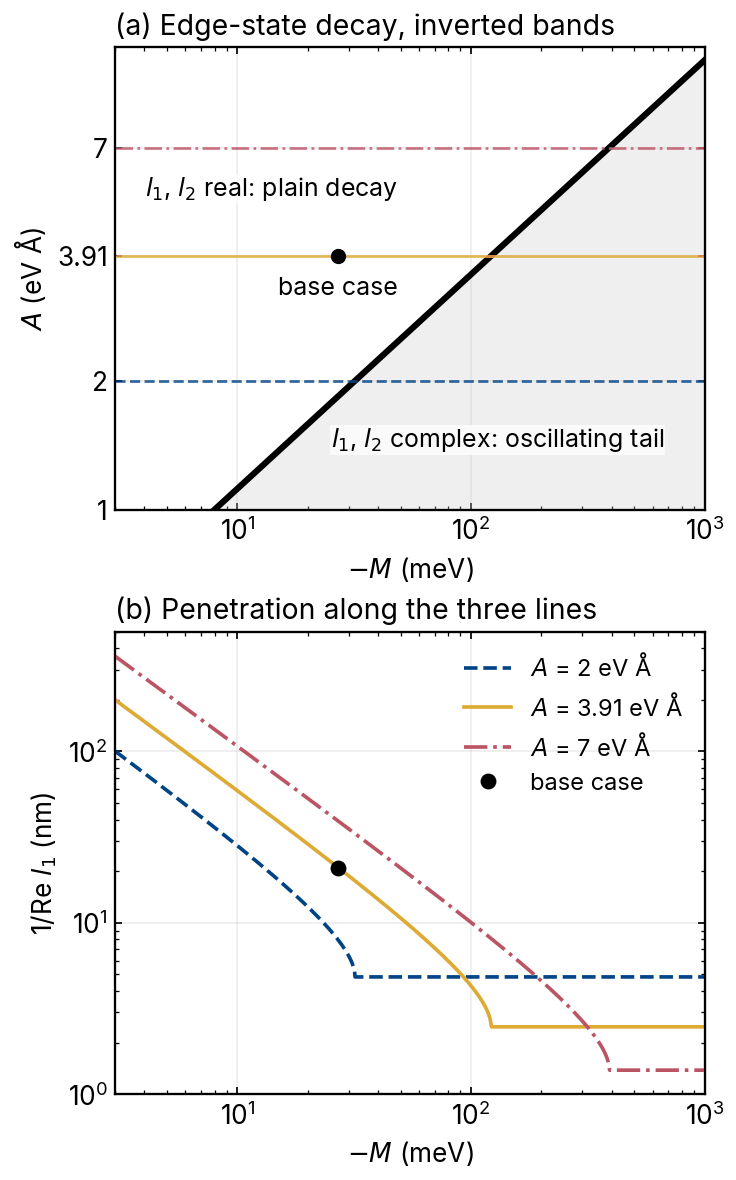

The curves come from the continuum BHZ model of a two-dimensional topological insulator with inverted bands. The mass term $M$ sets the gap at zero wave vector, $2|M|$, and $A$ is the strength of the coupling between the electron-like and hole-like bands. At a hard wall, the edge state with zero wave vector along the edge has the form $e^{-l_1y}-e^{-l_2y}$, where $y$ is the distance from the wall. Panel (b) shows its penetration depth, $1/\mathrm{Re}\,l_1$.

**Question.** A new material has $A = 1$ eV Å and $-M = 20$ meV, with all other parameters unchanged. About how deep does its edge state penetrate?

- **A.** 2.4 nm
- **B.** 6 nm
- **C.** 10 nm
- **D.** 19 nm

**Answer: C.**

First find the regime. In panel (a), $A = 1$ eV Å is the bottom edge of the plot. Follow it to 20 meV and you are already past the black line, in the grey region. The new material therefore sits on the flat part of its own curve in panel (b).

Next find the law for the flat parts. Read the height of each one and multiply it by its $A$: all three products come out near 10 eV Å nm. The floor scales as $1/A$, so halving $A$ from 2 to 1 eV Å doubles the height of the blue floor.

The reason lies in the two decay constants,

$$l_{1,2} = F \mp \sqrt{F^2 - M/B},$$

where $F$ is proportional to $A$, and $B$ is the fixed coefficient of the quadratic term in the mass. Once $M/B$ exceeds $F^2$, the root is imaginary and the real part is just $F$. A larger gap then makes the tail oscillate faster, but its envelope reaches no less deep.

**Why the others fail**

- **A** halves the blue floor instead of doubling it. The order of the three floors rules this out: the smallest $A$ has the highest one.
- **B** halves the blue curve's value at 20 meV. That borrows the rule from the far left of panel (b), where depth is nearly proportional to $A$ at fixed $M$. The blue curve is still falling at 20 meV, but the new material has already passed its kink, so the rule no longer applies.
- **D** multiplies the blue floor by four. A factor of four does occur here, but in the horizontal position of the kink: along the black line, halving $A$ divides $-M$ by four. The height of the floor changes only by a factor of two.

Time and hardware: a run of the calculation behind this needed 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
